# Inequivalent Fock representations and a Huang–Rhys factor inferred from two optical bands

**On "unitarily implementable".** Take countably many modes with $[a_k,a_l^\dagger]=\delta_{kl}$ and $[a_k,a_l]=0$, acting on the Fock space of the vacuum $|0\rangle$. The shift and the pair Bogoliubov map,

$$b_k=a_k+\alpha_k,\qquad b_{\pm k}=a_{\pm k}\cosh r_k-a_{\mp k}^\dagger\sinh r_k ,$$

with complex $\alpha_k$ and real $r_k$, preserve these commutators. A map is implementable if one unitary $U$ gives $b_k=Ua_kU^\dagger$ for all $k$. Both maps are invertible mode by mode or pair by pair, so the $b_k$ act irreducibly, as the $a_k$ do. Hence $U$ exists precisely when Fock space contains a unit vector annihilated by every $b_k$: it sends the number states built on $|0\rangle$ to those built on this vector.

**On the overlaps.** For one shifted mode or one pair, the condition that the $b$ annihilate a state is a recursion in the number basis. Its normalised solutions are

$$\Omega_k=e^{-|\alpha_k|^2/2}\sum_{n\ge0}\frac{(-\alpha_k)^n}{\sqrt{n!}}|n\rangle,\qquad \Omega_k=\frac{1}{\cosh r_k}\sum_{n\ge0}\tanh^n r_k\,|n,n\rangle .$$

The $n=0$ coefficient $c_k>0$ is the overlap with the old vacuum. The total overlaps $\prod_k c_k$ are therefore

$$e^{-S/2}\quad\text{with}\quad S=\sum_k|\alpha_k|^2,\qquad\text{and}\qquad\prod_k\frac1{\cosh r_k}=\prod_k\left(1+\sinh^2r_k\right)^{-1/2},$$

with each pair counted once. The first is nonzero precisely when $S$ is finite, the second precisely when $\sum_k\sinh^2r_k$ is finite.

**On why one overlap decides.** Let $\Psi_n$ have the first $n$ modes or pairs in their states $\Omega_k$ and the rest empty. For $n>m$,

$$\|\Psi_n-\Psi_m\|^2=2\Big(1-\prod_{m<k\le n}c_k\Big).$$

If the total overlap is positive, this is a Cauchy sequence, and its limit is the new vacuum.

If the total overlap vanishes, suppose a new vacuum $\Psi$ existed. For every $n$ it would factor into $\Omega_1\otimes\dots\otimes\Omega_n$ and a unit vector of the remaining modes. A number state $\Phi$ with no quanta beyond the first $m$ modes or pairs would then obey $|\langle\Phi|\Psi\rangle|\le\prod_{m<k\le n}c_k$, which tends to zero as $n\to\infty$. Such states form a basis, so $\Psi=0$, a contradiction.

The shift is thus implementable if and only if $\sum_k|\alpha_k|^2<\infty$ (van Hove), and the pair map if and only if $\sum_k\sinh^2r_k<\infty$ (Shale). By Schur's lemma, a nonzero bounded operator intertwining two irreducible representations is a multiple of a unitary. When the sum diverges there is consequently no such operator: the representations are disjoint.

**On a change of frequency.** Write the same coordinates and momenta in terms of ladder operators for frequency $\omega$ and for $\omega'$. The two sets are related by the pair map with $r=\tfrac12\ln(\omega/\omega')$. Changing the sound velocity throughout an infinite crystal gives infinitely many pairs the same $r\ne0$, so the representations are disjoint however small the change.

**On the shift made by one F centre.** Assume the following model of an F centre in NaCl. A trapped electron has two levels and couples to longitudinal sound in an isotropic continuum of density $\rho$ and volume $V$. The frequencies $\omega_q=vq$ are the same in both levels, so no pair map arises. The excitation energy contains a term $D$ times the dilatation, averaged over a normalised Gaussian of standard deviation $\ell$ along each axis. The deformation potential $D>0$ and the radius $\ell$ are the unknowns.

A mode has displacement amplitude $\sqrt{\hbar/2\rho V\omega_q}$. Taking the dilatation multiplies this by $q$, and averaging by $e^{-q^2\ell^2/2}$. With phases absorbed into the $a_{\mathbf q}$, the ground and excited Hamiltonians are

$$H_g=\sum_{\mathbf q}\hbar\omega_q\,a_{\mathbf q}^\dagger a_{\mathbf q},\qquad H_e=H_g+E_a+\sum_{\mathbf q}g_q\,(a_{\mathbf q}+a_{\mathbf q}^\dagger),\qquad g_q=D\sqrt{\frac{\hbar q}{2\rho Vv}}\;e^{-q^2\ell^2/2},$$

where $E_a$ is the excitation energy of the undistorted crystal. Completing the square gives a shift $\alpha_q=g_q/\hbar\omega_q$ and lowers the excited level by $E_R=\sum_{\mathbf q}\hbar\omega_q\alpha_q^2$. Here $S$, the mean number of old phonons in the new vacuum, is the Huang–Rhys factor.

**On "finite in three dimensions".** In the infinite crystal, take as modes orthonormal wave packets within successive shells of $\mathbf q$-space. By Parseval's theorem, $S$ is then the integral obtained from $\sum_{\mathbf q}\to V\int d^3q/(2\pi)^3$. Write $S=\int_0^\infty s(E)\,dE$ with $E=\hbar vq$ and $\varepsilon=\hbar v/\ell$. Then

$$s(E)=\frac{2SE}{\varepsilon^2}\,e^{-E^2/\varepsilon^2},\qquad S=\frac{D^2}{8\pi^2\rho\hbar v^3\ell^2}.$$

This is finite, so the two levels share one Fock representation. In $d$ dimensions the same coupling gives $s\propto E^{d-2}e^{-E^2/\varepsilon^2}$. For $d=1$, $S$ diverges logarithmically at small $E$ while $E_R=\int Es\,dE$ stays finite. A finite relaxation energy therefore does not secure equivalence.

**On what the bands measure.** Assume zero temperature, a transition dipole independent of the displacements, and complete relaxation before emission. Each band is divided by its photon-energy prefactor and normalised. Absorption then gives the distribution of $H_e$ in $|0\rangle$, with mean $E_a$ and variance $\sigma^2=\sum_{\mathbf q}g_q^2$. Emission starts at $E_a-E_R$ and leaves a mean phonon energy $E_R$ behind, so its mean is $E_e=E_a-2E_R$. With the Stokes shift $\Delta=E_a-E_e$,

$$\Delta=2\int_0^\infty Es\,dE=\sqrt\pi\,S\varepsilon,\qquad \sigma^2=\int_0^\infty E^2s\,dE=S\varepsilon^2 .$$

**On the data and their inversion.** These readings are made for the exercise, with independent standard uncertainties.

| Quantity | Value (eV) | Uncertainty (eV) |
|---|---|---|
| Absorption mean $E_a$ | 2.76 | 0.02 |
| Emission mean $E_e$ | 0.99 | 0.02 |
| Absorption standard deviation $\sigma$ | 0.109 | 0.003 |

The compiled values for NaCl at 300 K are the lattice constant $a$ = 5.64 Å (Wikipedia) and $C_{11}$ = 49.5 GPa (Wang et al. 2016). Four formula units per cube, with given masses of 22.99 and 35.45 amu, yield $\rho$ = 2160 kg/m³. We assume that this density and $v=\sqrt{C_{11}/\rho}$ = 4.78 km/s apply at zero temperature and in all directions.

Solving the two moment equations gives

$$S=\frac{\Delta^2}{\pi\sigma^2},\qquad \varepsilon=\frac{\sqrt\pi\,\sigma^2}{\Delta},\qquad \ell=\frac{\hbar v\Delta}{\sqrt\pi\,\sigma^2},\qquad D=\sqrt{8\rho\hbar^3v^5}\;\frac{\Delta^2}{\sigma^3}.$$

The readings give $\Delta$ = 1.77 eV and $\varepsilon$ = 11.9 meV.

**On how the errors carry through.** To first order, with $\rho$ held fixed,

$$\begin{aligned}\delta\ln S&=2\,\delta\ln\Delta-2\,\delta\ln\sigma,\\ \delta\ln\ell&=\delta\ln\Delta-2\,\delta\ln\sigma+\delta\ln v,\\ \delta\ln D&=2\,\delta\ln\Delta-3\,\delta\ln\sigma+\tfrac52\,\delta\ln v.\end{aligned}$$

Let $u_X$ be the relative uncertainty of $X$. The uncertainties of the two means add in quadrature, giving $u_\Delta$ = 1.6 %, while $u_\sigma$ = 2.8 %. For $v$ we assume an independent $u_v$ = 5 %. Squaring and averaging removes the cross terms:

$$u_S^2=4u_\Delta^2+4u_\sigma^2,\qquad u_\ell^2=u_\Delta^2+4u_\sigma^2+u_v^2,\qquad u_D^2=4u_\Delta^2+9u_\sigma^2+\tfrac{25}{4}u_v^2 .$$

| Parameter of the model | Inferred value |
|---|---|
| $S$ | 83.9 ± 5.3 |
| $\ell$ | (2.65 ± 0.20) Å |
| $D$ | (21.2 ± 3.3) eV |

The width contributes most to the error of $S$, and the velocity most to that of $D$. The shared data correlate $S$ and $\ell$, with coefficient $(2u_\Delta^2+4u_\sigma^2)/(u_Su_\ell)$ = 0.73. The zero-phonon line has the squared vacuum overlap $e^{-S}$ as its weight. Its decimal logarithm is -36.5 ± 2.3, and an overlap this small still gives unitary equivalence.

**On what the data cannot decide.** For any $s\ge0$, the Cauchy–Schwarz inequality $(\int Es\,dE)^2\le\int s\,dE\int E^2s\,dE$ gives $S\ge\Delta^2/4\sigma^2$, here 65.9. The two moments set no upper bound. Add to $s$ a tail $\kappa/E$ for $0<E<E_c$, with assumed $\kappa$ = 0.1 and $E_c$ = 1 meV. It raises $\Delta$ by $2\kappa E_c$ = 0.20 meV and $\sigma^2$ by $\kappa E_c^2/2$, which moves $\sigma$ by 2.3 × 10⁻⁴ meV. Both changes are below a hundredth of the respective uncertainties, yet $S$ becomes infinite and the representations disjoint. The inferred size of $S$ comes from the data and the assumed shape of $s$; its finiteness comes from the premise $\alpha_q^2\propto1/q$ at small $q$ in three dimensions.

The plot below shows $s(E)$ on logarithmic axes for the inferred $S$ = 83.9 and $\varepsilon$ = 11.9 meV, without and with the tail of $\kappa$ = 0.1 below $E_c$ = 1 meV. The curves coincide above $E_c$, where nearly all of $\Delta$ and $\sigma^2$ arises. Below about 0.29 meV the tail dominates: the model falls to zero in proportion to $E$, while the modified curve rises as $1/E$ and has a divergent integral.

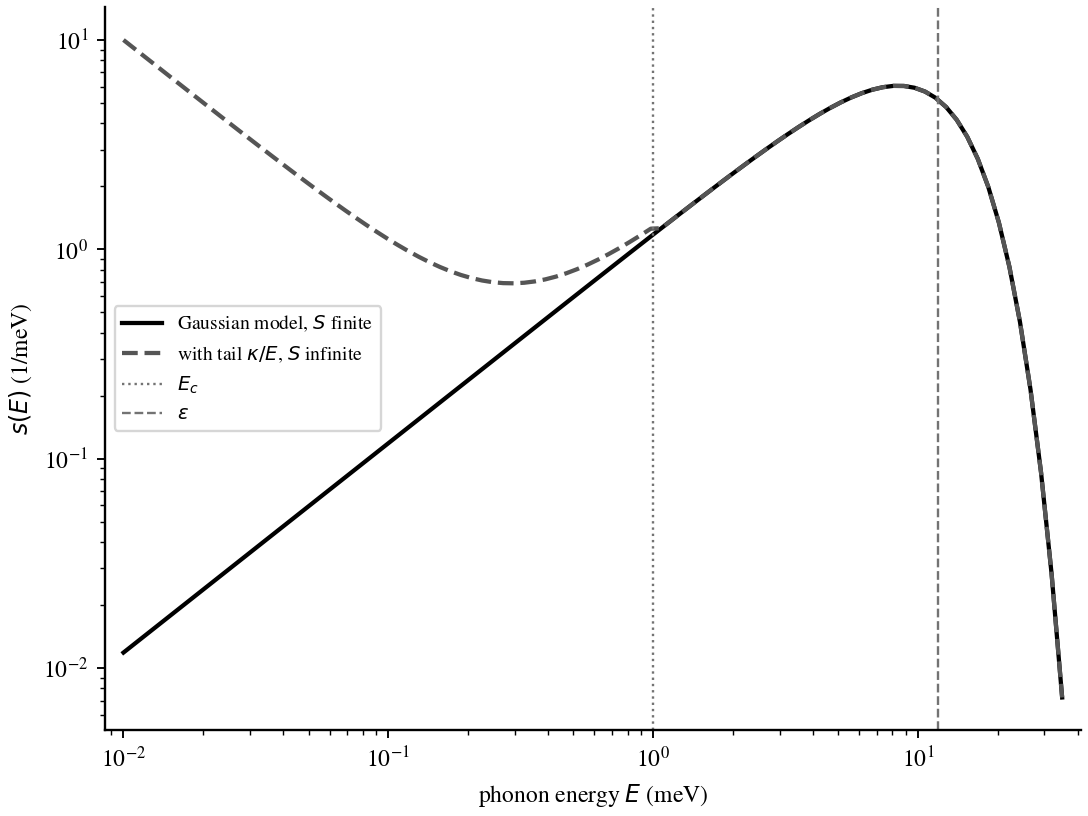

